\appendix
\section{Sedimentation and diffusion in a closed column}

\subsection{Premises and conventions}

Identical spheres of radius $a$ and mass density $\rho_p$ are suspended in a liquid of density $\rho_f<\rho_p$, viscosity $\eta$ and uniform temperature $T$. The height $z$ of the centre of a sphere is measured upward and is confined to $0\le z\le h$. Weight and buoyancy add up to the force $-m_b g$, where $g$ is the gravitational acceleration and
\begin{equation}
m_b=\frac{4\pi}{3}a^3(\rho_p-\rho_f)
\label{eq:mass}
\end{equation}
is the buoyant mass. The number density of centres, averaged over the constant cross-section of the column, is $c(z,t)$, and its mean over the height is $c_0$. The results below hold under four premises.
\begin{enumerate}
\item The spheres move independently of one another in a liquid at rest.
\item Their motion is overdamped, and the friction coefficient has the Stokes value $\zeta=6\pi\eta a$ at every height.
\item The liquid exerts a Gaussian white random force of zero mean and constant strength. It acts as a heat bath, so that the stationary state is the Boltzmann distribution at temperature $T$.
\item The bottom and the top reflect the spheres: the particle flux vanishes at $z=0$ and $z=h$.
\end{enumerate}

\subsection{Fokker--Planck equation and equilibrium}

By premises 2 and 3, the balance of friction, buoyant weight and random force between the walls is the Langevin equation
\begin{equation}
dz=-v\,dt+\sqrt{2D}\,dW,\qquad v=\frac{m_b g}{\zeta}.
\label{eq:langevin}
\end{equation}
Here $v>0$ is the downward settling speed, $W$ is a Wiener process with $\langle dW^2\rangle=dt$, and the constant $D$ measures the strength of the noise. For a smooth function $f(z)$ that vanishes near both walls, It\^o's formula gives $d\langle f\rangle/dt=\langle -vf'+Df''\rangle$. By premise 1 the probability density of one sphere is $c/(c_0h)$. We write the averages as integrals over this density and move the derivatives from $f$ to $c$ by partial integration. Since $f$ is arbitrary, the result is the Mason--Weaver equation
\begin{equation}
\frac{\partial c}{\partial t}=D\frac{\partial^2c}{\partial z^2}+v\frac{\partial c}{\partial z}=-\frac{\partial J}{\partial z},
\qquad J=-D\frac{\partial c}{\partial z}-vc,
\label{eq:mw}
\end{equation}
where $J$ is the upward flux. Premise 4 supplies the boundary conditions
\begin{equation}
J(0,t)=J(h,t)=0.
\label{eq:walls}
\end{equation}
Integrating Eq.~\eqref{eq:mw} over the column then shows that $\int_0^h c\,dz=c_0h$ is conserved.

In a stationary state $J$ is independent of $z$, and by Eq.~\eqref{eq:walls} it is zero. The equation $D\,dc/dz=-vc$, with the conserved particle number, has the solution
\begin{equation}
c_{\rm eq}(z)=c_0\,\frac{h}{\ell}\,\frac{e^{-z/\ell}}{1-e^{-h/\ell}},\qquad \ell=\frac{D}{v}.
\label{eq:ceq}
\end{equation}
Premise 3 requires this profile to be proportional to $\exp(-m_bgz/k_BT)$, with $k_B$ the Boltzmann constant. Comparing the exponents fixes the sedimentation length $\ell$ and, through Eq.~\eqref{eq:langevin}, gives the Einstein relation for the diffusion coefficient:
\begin{equation}
\ell=\frac{k_BT}{m_bg},\qquad D=\frac{k_BT}{\zeta}.
\label{eq:einstein}
\end{equation}

\subsection{Reduction to a self-adjoint problem}

We introduce the dimensionless quantities
\begin{equation}
x=\frac{z}{h},\qquad \tau=\frac{Dt}{h^2},\qquad u=\frac{c}{c_0},\qquad b=\frac{vh}{2D}=\frac{h}{2\ell},
\label{eq:scales}
\end{equation}
and from here on a prime denotes $\partial/\partial x$. Equations~\eqref{eq:mw} and \eqref{eq:walls} become
\begin{equation}
\partial_\tau u=u''+2bu',\qquad u'+2bu=0\quad\text{at }x=0,1,
\label{eq:scaled}
\end{equation}
with $\int_0^1u\,dx=1$ and the equilibrium $u_{\rm eq}=2b\,e^{-2bx}/(1-e^{-2b})$. The single parameter $b$ is half the ratio of the column height to the sedimentation length.

The substitution $u=e^{-bx}\psi$ removes the first derivative. It gives $u'=e^{-bx}(\psi'-b\psi)$ and $u''=e^{-bx}(\psi''-2b\psi'+b^2\psi)$, and therefore
\begin{equation}
\partial_\tau\psi=-H\psi,\qquad H=-\partial_x^2+b^2,\qquad \psi'+b\psi=0\quad\text{at }x=0,1.
\label{eq:H}
\end{equation}
With $A=\partial_x+b$ and $A^\dagger=-\partial_x+b$ the operator factorises as $H=A^\dagger A$, and the boundary conditions read $A\psi=0$. For real functions let $(\phi,\psi)=\int_0^1\phi\psi\,dx$ and $\|\psi\|^2=(\psi,\psi)$. If $\phi$ and $\psi$ obey the boundary conditions, one partial integration yields
\begin{equation}
(\phi,H\psi)=-\bigl[\phi\,A\psi\bigr]_0^1+(A\phi,A\psi)=(A\phi,A\psi).
\label{eq:form}
\end{equation}
The last expression is symmetric in $\phi$ and $\psi$, and it is non-negative for $\phi=\psi$. The eigenvalues $\mu$ of $H$ are thus real and non-negative. Moreover, $H\psi=\mu\psi$ is a regular Sturm--Liouville problem: the interval is finite, the coefficients are constant and the boundary conditions are real and separated. By the Sturm--Liouville theorem its eigenfunctions form a complete orthogonal set among the square-integrable functions on $[0,1]$.

\subsection{Eigenfunctions and relaxation rates}

For an eigenfunction, Eq.~\eqref{eq:form} states that $\|A\psi\|^2=\mu\|\psi\|^2$. If $\mu=0$, then $A\psi$ vanishes throughout the interval, so that
\begin{equation}
\mu_0=0,\qquad \psi_0=e^{-bx},\qquad \|\psi_0\|^2=\frac{1-e^{-2b}}{2b}.
\label{eq:zero}
\end{equation}
The corresponding density $e^{-bx}\psi_0$ is proportional to $u_{\rm eq}$.

If $\mu>0$, the function $\chi=A\psi$ is not identically zero. The differential expressions $A$ and $H$ have constant coefficients and commute, and the boundary conditions say that $\chi$ vanishes at the walls. Hence
\begin{equation}
-\chi''=(\mu-b^2)\chi,\qquad \chi(0)=\chi(1)=0.
\label{eq:chi}
\end{equation}
For $\mu\le b^2$ a nonzero solution that vanishes at $x=0$ is a hyperbolic sine or a linear function, and neither has a second zero. No eigenvalue therefore lies in $0<\mu\le b^2$. For $\mu>b^2$ the solution is a sine, and the condition at $x=1$ selects $\chi\propto\sin k_nx$ with $k_n=n\pi$ and $n=1,2,\dots$ The eigenfunction is recovered from $\mu\psi=A^\dagger A\psi=A^\dagger\chi$. Choosing the normalisation $\psi_n=-A^\dagger\sin k_nx$, we obtain
\begin{equation}
\mu_n=b^2+k_n^2,\qquad \psi_n=k_n\cos k_nx-b\sin k_nx,\qquad \|\psi_n\|^2=\frac{\mu_n}{2}.
\label{eq:modes}
\end{equation}
The norm follows because $\cos^2k_nx$ and $\sin^2k_nx$ each integrate to $1/2$ and the cross term integrates to zero. Conversely, $A\psi_n=-\mu_n\sin k_nx$ vanishes at both walls, so every $n\ge1$ does give an eigenfunction. Equations~\eqref{eq:zero} and \eqref{eq:modes} are thus the whole spectrum, and each eigenvalue is simple.

A mode decays as $e^{-\mu_n\tau}=e^{-\lambda_nt}$ with $\lambda_n=D\mu_n/h^2$. In physical units the rates are
\begin{equation}
\lambda_0=0,\qquad \lambda_n=\frac{v^2}{4D}+\frac{n^2\pi^2D}{h^2}\quad(n\ge1).
\label{eq:rates}
\end{equation}
Each nonzero rate is the rate of free diffusion between reflecting walls, raised by the amount $\lambda_g=v^2/4D$, which depends on neither $n$ nor $h$. The density belonging to a decaying mode is a derivative,
\begin{equation}
e^{-bx}\psi_n=\bigl(e^{-bx}\sin k_nx\bigr)',
\label{eq:deriv}
\end{equation}
of a function that vanishes at both walls. These modes therefore redistribute particles without changing their number.

\subsection{Solution for an arbitrary initial profile}

Let $u(x,0)$ be square integrable and normalised to one. Expanding $\psi(x,0)=e^{bx}u(x,0)$ in the eigenfunctions and attaching to each its decay factor gives
\begin{equation}
u(x,\tau)=u_{\rm eq}(x)+e^{-bx}\sum_{n=1}^\infty C_n\psi_n(x)\,e^{-\mu_n\tau},
\qquad C_n=\frac{2}{\mu_n}\int_0^1e^{bx}\psi_n(x)\,u(x,0)\,dx.
\label{eq:series}
\end{equation}
The term $n=0$ equals $u_{\rm eq}$ because $(\psi_0,e^{bx}u)=\int_0^1u\,dx=1$. For $\tau>0$ the factors $e^{-n^2\pi^2\tau}$ make the series and all its derivatives converge uniformly, so it satisfies Eq.~\eqref{eq:scaled} term by term. They also allow the sum and the integral to be interchanged. Then $u(x,\tau)=\int_0^1G(x,\tau|x_0)\,u(x_0,0)\,dx_0$, with the transition density
\begin{equation}
G(x,\tau|x_0)=u_{\rm eq}(x)+e^{-b(x-x_0)}\sum_{n=1}^\infty\frac{2}{\mu_n}\,\psi_n(x)\psi_n(x_0)\,e^{-\mu_n\tau}.
\label{eq:green}
\end{equation}
The product $G(x,\tau|x_0)\,u_{\rm eq}(x_0)$ is symmetric under the exchange of $x$ and $x_0$, which is the condition of detailed balance.

The distance from equilibrium can be measured by $\Delta^2=\int_0^1(u-u_{\rm eq})^2/u_{\rm eq}\,dx$. The weight $1/u_{\rm eq}=\|\psi_0\|^2e^{2bx}$ cancels the square of the factor $e^{-bx}$ in Eq.~\eqref{eq:series}, and orthogonality leaves
\begin{equation}
\Delta^2(\tau)=\|\psi_0\|^2\sum_{n=1}^\infty\frac{\mu_n}{2}\,C_n^2\,e^{-2\mu_n\tau}\le\Delta^2(0)\,e^{-2\mu_1\tau}.
\label{eq:bound}
\end{equation}
Every such initial profile thus tends to Eq.~\eqref{eq:ceq}, and $\Delta$ falls at least as fast as $e^{-\lambda_1t}$.

\subsection{The initially uniform column}

For $u(x,0)=1$ the coefficients follow from the integral
\begin{equation}
S_n(\beta)=\int_0^1e^{\beta x}\sin k_nx\,dx=\frac{k_n\bigl[1-(-1)^ne^{\beta}\bigr]}{\beta^2+k_n^2},
\label{eq:S}
\end{equation}
whose integrand has the antiderivative $e^{\beta x}(\beta\sin k_nx-k_n\cos k_nx)/(\beta^2+k_n^2)$. We insert $\psi_n=(\partial_x-b)\sin k_nx$ into Eq.~\eqref{eq:series} and integrate the first term by parts. The boundary term vanishes, so $\int_0^1e^{bx}\psi_n\,dx=-2bS_n(b)$ and
\begin{equation}
C_n=-\frac{4bk_n\bigl[1-(-1)^ne^{b}\bigr]}{\mu_n^2}.
\label{eq:Cn}
\end{equation}
Restoring $z$ and $t$ gives the Mason--Weaver solution,
\begin{equation}
\begin{split}
\frac{c(z,t)}{c_0}={}&\frac{h}{\ell}\,\frac{e^{-z/\ell}}{1-e^{-h/\ell}}
-4b\,e^{-z/2\ell}\sum_{n=1}^\infty\frac{n\pi\bigl[1-(-1)^ne^{b}\bigr]}{(b^2+n^2\pi^2)^2}\\
&\times\Bigl(n\pi\cos\frac{n\pi z}{h}-b\sin\frac{n\pi z}{h}\Bigr)e^{-\lambda_nt}.
\end{split}
\label{eq:solution}
\end{equation}
Since $|\psi_n|\le\sqrt{\mu_n}$, the terms are bounded by a constant times $n^{-2}$ for all $z$ and all $t\ge0$. The sum is therefore continuous down to $t=0$, where it reproduces $c=c_0$ at every height, the walls included.

\subsection{Mean height and settling time}

The mean height of the spheres is $\bar z=h\bar x$, with $\bar x=\int_0^1xu\,dx$. In the initially uniform column $\bar x$ starts at $1/2$ and tends to
\begin{equation}
\bar x_{\rm eq}=\frac{1}{2b}-\frac{1}{e^{2b}-1}=\frac{1-L}{2},\qquad L=\coth b-\frac1b.
\label{eq:xeq}
\end{equation}
By Eq.~\eqref{eq:deriv} and a partial integration, the first moment of a decaying mode is $\int_0^1xe^{-bx}\psi_n\,dx=-S_n(-b)$. We multiply this by $C_n$ and use
\[
\bigl[1-(-1)^ne^{b}\bigr]\bigl[1-(-1)^ne^{-b}\bigr]=2\bigl[1-(-1)^n\cosh b\bigr].
\]
The fraction of the total descent $L/2$ that remains at time $t$ is then
\begin{equation}
R(t)=\frac{\bar x-\bar x_{\rm eq}}{L/2}=\sum_{n=1}^\infty r_ne^{-\lambda_nt},
\qquad r_n=\frac{16\,b\,k_n^2\bigl[1-(-1)^n\cosh b\bigr]}{L\,\mu_n^3}.
\label{eq:R}
\end{equation}
The amplitudes add up to $R(0)=1$, and they alternate in sign because $\cosh b>1$. We define the settling time as the area under this curve,
\begin{equation}
t_s=\int_0^\infty R\,dt=\sum_{n=1}^\infty\frac{r_n}{\lambda_n}.
\label{eq:tsdef}
\end{equation}

To sum this series, consider the fraction of particles below a given height, $F(x,\tau)=\int_0^xu(x_1,\tau)\,dx_1$. Integrating Eq.~\eqref{eq:scaled} from the bottom, where the flux vanishes, gives $\partial_\tau F=F''+2bF'$, with $F=0$ at $x=0$ and $F=1$ at $x=1$. Initially $F=x$, and its total change is
\begin{equation}
w(x)=F_{\rm eq}(x)-x=\frac{1-e^{-2bx}}{1-e^{-2b}}-x.
\label{eq:w}
\end{equation}
The function $Y(x)=\int_0^\infty(F-F_{\rm eq})\,d\tau$ exists by Eq.~\eqref{eq:bound}. Integration of the equation for $F-F_{\rm eq}$ over all times shows that
\begin{equation}
Y''+2bY'=w,\qquad Y(0)=Y(1)=0.
\label{eq:Y}
\end{equation}
Since $\bar x=1-\int_0^1F\,dx$, the area we need is $\int_0^\infty(\bar x-\bar x_{\rm eq})\,d\tau=-\int_0^1Y\,dx$.

Now $w$ vanishes at both walls and obeys $w''+2bw'=-2b$. Its mirror image $\tilde w(x)=w(1-x)$ therefore vanishes there too and obeys $\tilde w''-2b\tilde w'=-2b$. Multiplying Eq.~\eqref{eq:Y} by $\tilde w$ and moving the derivatives onto $\tilde w$ produces no boundary terms, so that
\begin{equation}
\int_0^1w\tilde w\,dx=\int_0^1Y(\tilde w''-2b\tilde w')\,dx=-2b\int_0^1Y\,dx.
\label{eq:adjoint}
\end{equation}
In terms of $y=x-1/2$ we have $w=\frac12\coth b-y-e^{-2by}/(2\sinh b)$, and $\tilde w$ follows by reversing the sign of $y$. Their product is
\[
w\tilde w=\frac{2\coth^2b-1}{4}-y^2-\frac{\coth b\,\cosh 2by}{2\sinh b}+\frac{y\sinh 2by}{\sinh b}.
\]
Over $-1/2\le y\le1/2$ the last three terms contribute $-1/12$, $-\coth b/(2b)$ and $\coth b/(2b)-1/(2b^2)$, respectively. Hence
\begin{equation}
\int_0^1w\tilde w\,dx=\frac12\Bigl(\coth^2b-\frac{1}{b^2}-\frac23\Bigr).
\label{eq:ww}
\end{equation}
We divide by $2b$ to obtain the area, divide by the descent $L/2$, and multiply by the time unit $h^2/D=2bh/v$. The settling time is
\begin{equation}
t_s=\frac{h}{v}\,\frac{\coth^2b-b^{-2}-2/3}{\coth b-b^{-1}}.
\label{eq:ts}
\end{equation}
For small $b$ the numerator of the second fraction begins with $b^2/15$ and its denominator with $b/3$. For large $b$ they tend to $1/3$ and $1$. The two limits are thus
\begin{equation}
t_s\simeq\frac{h^2}{10D}\quad(b\to0),\qquad t_s\simeq\frac{h}{3v}\quad(b\to\infty).
\label{eq:limits}
\end{equation}
At fixed $v$ and $D$ the settling time of a tall column grows in proportion to $h$, whereas Eq.~\eqref{eq:rates} keeps $1/\lambda_1$ below $4D/v^2$. The two statements are compatible because the amplitudes in Eq.~\eqref{eq:R} contain $\cosh b$ and cancel one another at early times. The second term of that series decays relative to the first at the rate $\lambda_2-\lambda_1=3\pi^2D/h^2$, which goes to zero as the column grows.

\subsection{The infinitely tall column}

Let $h\to\infty$ at fixed $v$ and $D$, and put $\kappa=1/(2\ell)$ and $q_n=n\pi/h$. The nonzero rates are $\lambda_n=D(\kappa^2+q_n^2)$, and the spacing $\pi/h$ of the wave numbers tends to zero. These rates therefore fill the continuum
\begin{equation}
\lambda(q)=\lambda_g+Dq^2,\qquad q\ge0,\qquad \lambda_g=D\kappa^2=\frac{v^2}{4D}.
\label{eq:continuum}
\end{equation}
The eigenvalue $\lambda_0=0$ survives, because $e^{-z/\ell}$ is normalisable on the half-line. It is separated from the continuum by the gap $\lambda_g$.

The transition density per unit height, for a sphere released at $z_0$, is $p=G/h$. With $\varphi_q(z)=q\cos qz-\kappa\sin qz$ we have $\psi_n=h\varphi_{q_n}$ and $\mu_n=h^2(q_n^2+\kappa^2)$, so Eq.~\eqref{eq:green} becomes a Riemann sum in $q$. Its summand is continuous and bounded by a constant times $e^{-Dq^2t}$. At fixed $z$, $z_0$ and $t>0$ we may therefore replace $h^{-1}\sum_n$ by $\pi^{-1}\int dq$, which gives
\begin{equation}
p(z,t|z_0)=\frac{e^{-z/\ell}}{\ell}+\frac{2}{\pi}\,e^{-\kappa(z-z_0)-\lambda_gt}\int_0^\infty\frac{\varphi_q(z)\varphi_q(z_0)}{q^2+\kappa^2}\,e^{-Dq^2t}\,dq.
\label{eq:halfline}
\end{equation}
At long times the Gaussian confines the integral to small $q$, where $\varphi_q(z)\simeq q(1-\kappa z)$. The bound $|\varphi_q(z)|\le q(1+\kappa z)$ justifies this replacement by dominated convergence in the variable $q\sqrt{Dt}$. Using $\int_0^\infty q^2e^{-Dq^2t}dq=\sqrt\pi/[4(Dt)^{3/2}]$, we find, for $z$ and $z_0$ different from $2\ell$,
\begin{equation}
p(z,t|z_0)-\frac{e^{-z/\ell}}{\ell}\simeq\frac{(1-\kappa z)(1-\kappa z_0)}{2\sqrt\pi\,\kappa^2(Dt)^{3/2}}\,e^{-\kappa(z-z_0)}\,e^{-\lambda_gt}\qquad(t\to\infty).
\label{eq:tail}
\end{equation}
The gap sets the exponential decay, and the edge of the continuum supplies the additional factor $t^{-3/2}$.

\subsection{Numerical illustration}

Consider a model of silica spheres of diameter $2a=500$~nm in ethanol, in a cell with $h=100\,\mu$m at $T=300$~K and $g=9.81$~m\,s$^{-2}$. We assume the round parameters $\rho_p=2000$~kg\,m$^{-3}$, $\rho_f=800$~kg\,m$^{-3}$ and $\eta=0.0012$~Pa\,s, so the results are those of this model under premises 1--4.

Equations~\eqref{eq:mass}, \eqref{eq:langevin} and \eqref{eq:einstein} give $v=136$~nm\,s$^{-1}$, $D=0.732\,\mu$m$^2$\,s$^{-1}$ and $\ell=5.38\,\mu$m, so that $b=9.30$. In equilibrium the density at the bottom is $18.6\,c_0$ and the mean height is $5.38\,\mu$m. By Eq.~\eqref{eq:rates} the two longest relaxation times are $1/\lambda_1=142$~s and $1/\lambda_2=108$~s. The inverse gap is $1/\lambda_g=158$~s, and the gap makes up $89.8$\% of $\lambda_1$.

Table~\ref{tab:mw} follows the initially uniform suspension. The first two amplitudes of Eq.~\eqref{eq:R} are $r_1=10.1$ and $r_2=-18.0$. The slowest mode taken alone exceeds $R$ by a factor of $5.00$ in the first row, and still by a factor of $1.33$ in the last.

\begin{table}[ht]
\centering
\caption{Density at the bottom, mean height, remaining fraction of the descent and its slowest term for the model suspension, from Eqs.~\eqref{eq:solution} and \eqref{eq:R} summed to $n=40$.}
\label{tab:mw}
\begin{tabular}{ccccc}
\hline
$t$ (s) & $c(0,t)/c_0$ & $\bar z$ ($\mu$m) & $R$ & $r_1e^{-\lambda_1t}$\\
\hline
$180$ & $6.52$ & $30.6$ & $0.565$ & $2.82$\\
$360$ & $11.1$ & $17.7$ & $0.276$ & $0.793$\\
$540$ & $14.9$ & $10.4$ & $0.113$ & $0.222$\\
$720$ & $17.1$ & $7.18$ & $0.0404$ & $0.0624$\\
$900$ & $18.1$ & $5.97$ & $0.0132$ & $0.0175$\\
\hline
\end{tabular}
\end{table}

The time to drift through the whole cell is $h/v=734$~s. Equation~\eqref{eq:ts} gives the settling time $t_s=265$~s, which is $0.361$ of this drift time and $1.87$ times the longest relaxation time $1/\lambda_1$.

The settling time $t_s$ is plotted against the column height $h$ at fixed $v=136$~nm\,s$^{-1}$ and $D=0.732\,\mu$m$^2$\,s$^{-1}$, together with $1/\lambda_1$ and the two limits of Eq.~\eqref{eq:limits}, which cross at $h=17.9\,\mu$m. In a short column $t_s$ follows $h^2/10D$ and nearly coincides with $1/\lambda_1$. In a tall one it approaches $h/3v$ and keeps growing, while $1/\lambda_1$ levels off at the inverse gap $1/\lambda_g=158$~s.

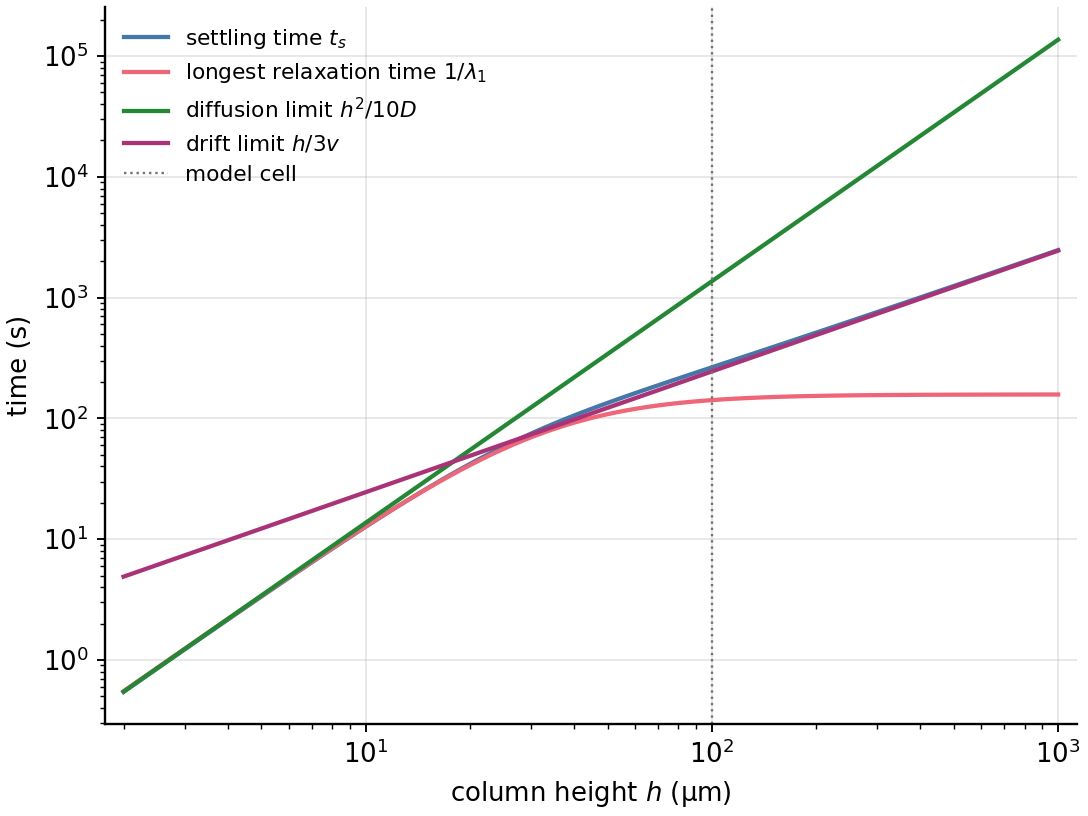

